\section{Minimum gate resistance for a prescribed overshoot}

A GaN power transistor and its monolithic driver are modelled as a series loop: an ideal voltage step from 0 to $V_d$ at $t=0$, a total resistance $R$, a total inductance $L$ and a constant gate capacitance $C$. The gate voltage $v$ is the voltage across $C$, and the loop starts with $v=0$ and no current. The overshoot $M$ is the excess of the peak over $V_d$, divided by $V_d$. For an allowed overshoot $0<M<1$ the requirement is
\begin{equation}
R\ \ge\ R_{\min}=2\sqrt{\frac{L}{C}}\,f(\ell),\qquad
f(\ell)=\frac{\ell}{\sqrt{\pi^2+\ell^2}},\qquad \ell=\ln\frac1M .
\label{eq:rmin}
\end{equation}

\subsection{Dimensional analysis}

The peak voltage depends on $V_d$, $R$, $L$ and $C$. These five quantities contain three independent dimensions (voltage, current, time), so two dimensionless groups remain:
\begin{equation}
\frac{v_{\rm peak}}{V_d}=F(u),\qquad u=\frac{4L}{R^2C}.
\label{eq:groups}
\end{equation}
Fixing $M$ fixes the permitted values of $u$. The boundary resistance is therefore $\sqrt{L/C}$ times a function of $M$, and $V_d$ drops out. The circuit equation supplies that function.

\subsection{From the circuit equation to the bound}

Kirchhoff's voltage law gives
\begin{equation}
LC\,\ddot v+RC\,\dot v+v=V_d .
\end{equation}
Let $\omega_0=1/\sqrt{LC}$ and $z=(R/2)\sqrt{C/L}=u^{-1/2}$. For $z<1$, with $\omega_d=\omega_0\sqrt{1-z^2}$, the solution and its slope are
\begin{align}
v&=V_d\left[1-e^{-z\omega_0t}\left(\cos\omega_dt+\frac{z}{\sqrt{1-z^2}}\sin\omega_dt\right)\right],\\
\dot v&=V_d\,\frac{\omega_0^2}{\omega_d}\,e^{-z\omega_0t}\sin\omega_dt .
\end{align}
The slope vanishes at $\omega_dt=n\pi$. The deviation from $V_d$ shrinks by the same factor from each extremum to the next, so the first maximum, $n=1$, is the highest. Its overshoot is
\begin{equation}
M=\exp\left(-\frac{\pi z}{\sqrt{1-z^2}}\right)=\exp\left(-\frac{\pi}{\sqrt{u-1}}\right),\qquad u>1 .
\label{eq:m}
\end{equation}
For $z\ge1$ the slope is positive at all $t>0$: the sine is replaced by a hyperbolic sine, or by a linear function of $t$ at $z=1$. The voltage then rises to $V_d$ without overshoot.

In \eqref{eq:m}, $M$ falls steadily as $z$ grows. Solving $\ell=\pi z/\sqrt{1-z^2}$ gives $z=f(\ell)$, which is \eqref{eq:rmin}.

\subsection{Small and large allowed overshoot}

\textbf{Loose limit, $M\to1$.} Here $\ell\to0$, and the binomial series gives
\begin{equation}
f=\frac{\ell}{\pi}\left(1-\frac{\ell^2}{2\pi^2}+\dots\right).
\label{eq:loose}
\end{equation}
With $\delta=1-M$, $\ell=\delta+\delta^2/2+\dots$, so $f=\delta/\pi+\delta^2/(2\pi)+\dots$ and the required resistance vanishes linearly in $\delta$.

\textbf{Strict limit, $M\to0$.} Here $\ell\to\infty$, and
\begin{equation}
f=1-\frac{\pi^2}{2\ell^2}+\dots
\label{eq:strict}
\end{equation}
The resistance approaches the critical value $R_c=2\sqrt{L/C}$ from below, with a correction that is logarithmic in $M$.

\textbf{Crossover.} The leading forms $\ell/\pi$ and $1$ meet at $\ell=\pi$, that is, at $M=e^{-\pi}=$ 0.0432. There $f=1/\sqrt2$. The table compares $f$ with the two-term form from the appropriate side.

$M$ runs along the logarithmic axis of the figure, which shows $f=R_{\min}/R_c$ and the smaller of the two leading forms; no component values need to be fixed, since $f$ depends on $M$ alone. The full result stays below the leading forms, approaches them towards either limit, and departs from them most at the crossover, where they give 1 instead of 0.707.

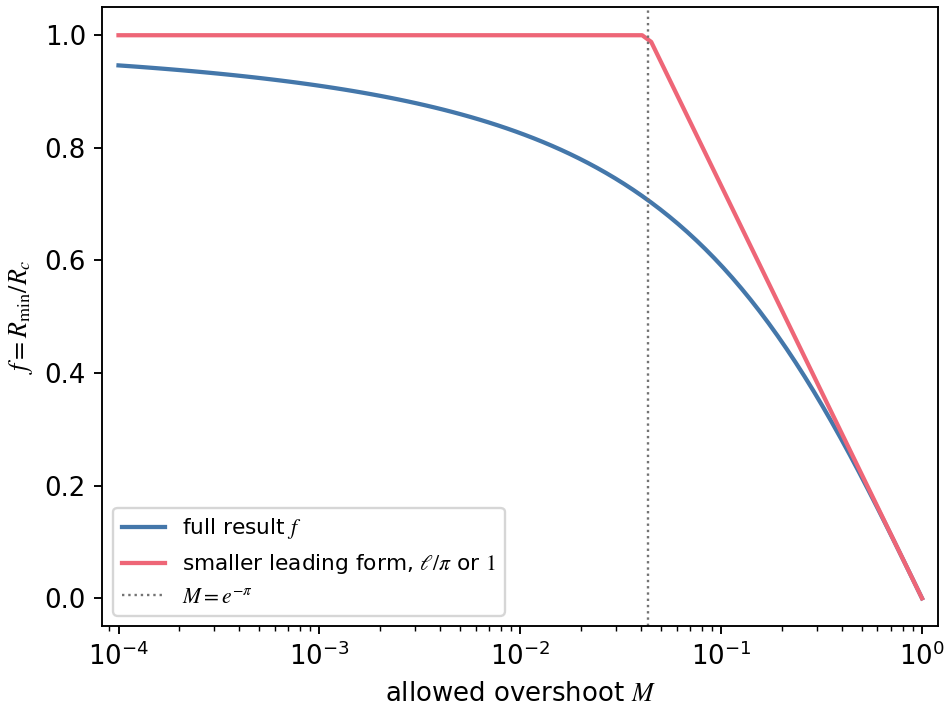

\begin{center}
\begin{tabular}{cccc}
\hline
$M$ & $f$ & two-term form & expansion\\
\hline
0.9 & 0.0335 & 0.0335 & \eqref{eq:loose}\\
0.5 & 0.215 & 0.215 & \eqref{eq:loose}\\
0.1 & 0.591 & 0.536 & \eqref{eq:loose}\\
0.01 & 0.826 & 0.767 & \eqref{eq:strict}\\
0.0001 & 0.946 & 0.942 & \eqref{eq:strict}\\
\hline
\end{tabular}
\end{center}

\subsection{Small and large $R$, $L$ and $C$}

At fixed $M$, $R_{\min}\propto L^{1/2}C^{-1/2}$ for all positive $L$ and $C$, so these power laws have no corrections. If $k$ identical loops are placed in parallel, $L\to L/k$ and $C\to kC$, and $R_{\min}$ falls as $1/k$. If $C$ alone grows by $k$, it falls as $k^{-1/2}$.

With the resistor already chosen, the overshoot has regimes in each component. Small $R$, large $L$ and small $C$ all mean $u\gg1$, where \eqref{eq:m} becomes
\begin{equation}
M=1-\frac{\pi}{\sqrt u}+\frac{\pi^2}{2u}+\dots
\end{equation}
Large $R$, small $L$ and large $C$ lead to $u\le1$, where the overshoot is zero. The boundary $u=1$ lies at
\begin{equation}
R_c=2\sqrt{L/C},\qquad L_c=R^2C/4,\qquad C_c=4L/R^2 .
\end{equation}
Just inside the ringing side, \eqref{eq:m} gives
\begin{align}
R=R_c(1-\epsilon):&\quad M= e^{-\pi/\sqrt{2\epsilon}}\left(1+\tfrac{3\pi}{8}\sqrt{2\epsilon}+\dots\right),\\
L=L_c(1+\lambda):&\quad M=e^{-\pi/\sqrt{\lambda}},\\
C=C_c(1-\gamma):&\quad M= e^{-\pi/\sqrt{\gamma}}\left(1+\tfrac{\pi}{2}\sqrt{\gamma}+\dots\right).
\end{align}
The first line uses $u-1=(1-\epsilon)^{-2}-1=2\epsilon+3\epsilon^2+\dots$; the last uses $u-1=\gamma/(1-\gamma)$.

\subsection{When is an added resistor needed?}

Let the driver and gate already contribute a resistance $R_0$. The smallest added resistance is
\begin{equation}
R_g=\max(0,\,R_{\min}-R_0).
\end{equation}
It becomes nonzero when $L$ exceeds $L_0$, or when $C$ drops below $C_0$:
\begin{equation}
L_0=\frac{R_0^2C}{4f^2},\qquad C_0=\frac{4f^2L}{R_0^2}.
\end{equation}
Above the inductance threshold, $R_g=R_0(\sqrt{L/L_0}-1)$. For $L=L_0(1+\eta)$ with small $\eta$ this is $R_0(\eta/2-\eta^2/8+\dots)$. For $L\gg L_0$ the leading term is $R_{\min}$ and the correction is $-R_0$. Replacing $L/L_0$ by $C_0/C$ gives the corresponding result for capacitance.

\subsection{Delay and tolerance at the bound}

At $R=R_{\min}$, $1-z^2=\pi^2/(\pi^2+\ell^2)$. The peak time $\pi/\omega_d$ is therefore
\begin{equation}
t_p=\sqrt{LC\,(\pi^2+\ell^2)} .
\end{equation}
It tends to $\pi\sqrt{LC}\,[1+\ell^2/(2\pi^2)]$ for a loose limit and to $\ell\sqrt{LC}\,[1+\pi^2/(2\ell^2)]$ for a strict one. Differentiating \eqref{eq:m} gives the tolerance factor
\begin{equation}
S=-\frac{\partial\ln M}{\partial\ln R}=\ell\left(1+\frac{\ell^2}{\pi^2}\right),\qquad
\frac{\partial\ln M}{\partial\ln L}=\frac S2 .
\end{equation}
A stricter overshoot limit thus makes the relative error in $M$ more sensitive to component errors.

\subsection{Numbers for the monolithic driver}

The gate loop has $L=$ 0.1 nH, the step is $V_d=$ 5 V and the allowed overshoot is $M=$ 0.1. The model assumes $C=$ 100 pF and $R_0=$ 0.5 $\Omega$. The results below belong to this model circuit.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
$\sqrt{L/C}$ & 1 $\Omega$\\
Critical resistance $R_c$ & 2 $\Omega$\\
Minimum total resistance $R_{\min}$ & 1.18 $\Omega$\\
Added resistance $R_g$ & 0.682 $\Omega$\\
Peak gate voltage at $R_{\min}$ & 5.50 V\\
Peak time $t_p$ & 390 ps\\
Threshold inductance $L_0$ & 0.0179 nH\\
Threshold capacitance $C_0$ & 559 pF\\
Tolerance factor $S$ & 3.54\\
\hline
\end{tabular}
\end{center}

The allowed overshoot lies above the crossover value $e^{-\pi}$, so this design is on the loose side. With $R_0$ alone, the overshoot would be 0.444 and the peak 7.22 V. The added resistor brings the peak down to the prescribed limit. To remove the need for it by layout alone, the loop inductance would have to fall to $L_0$, a reduction by a factor of 5.59.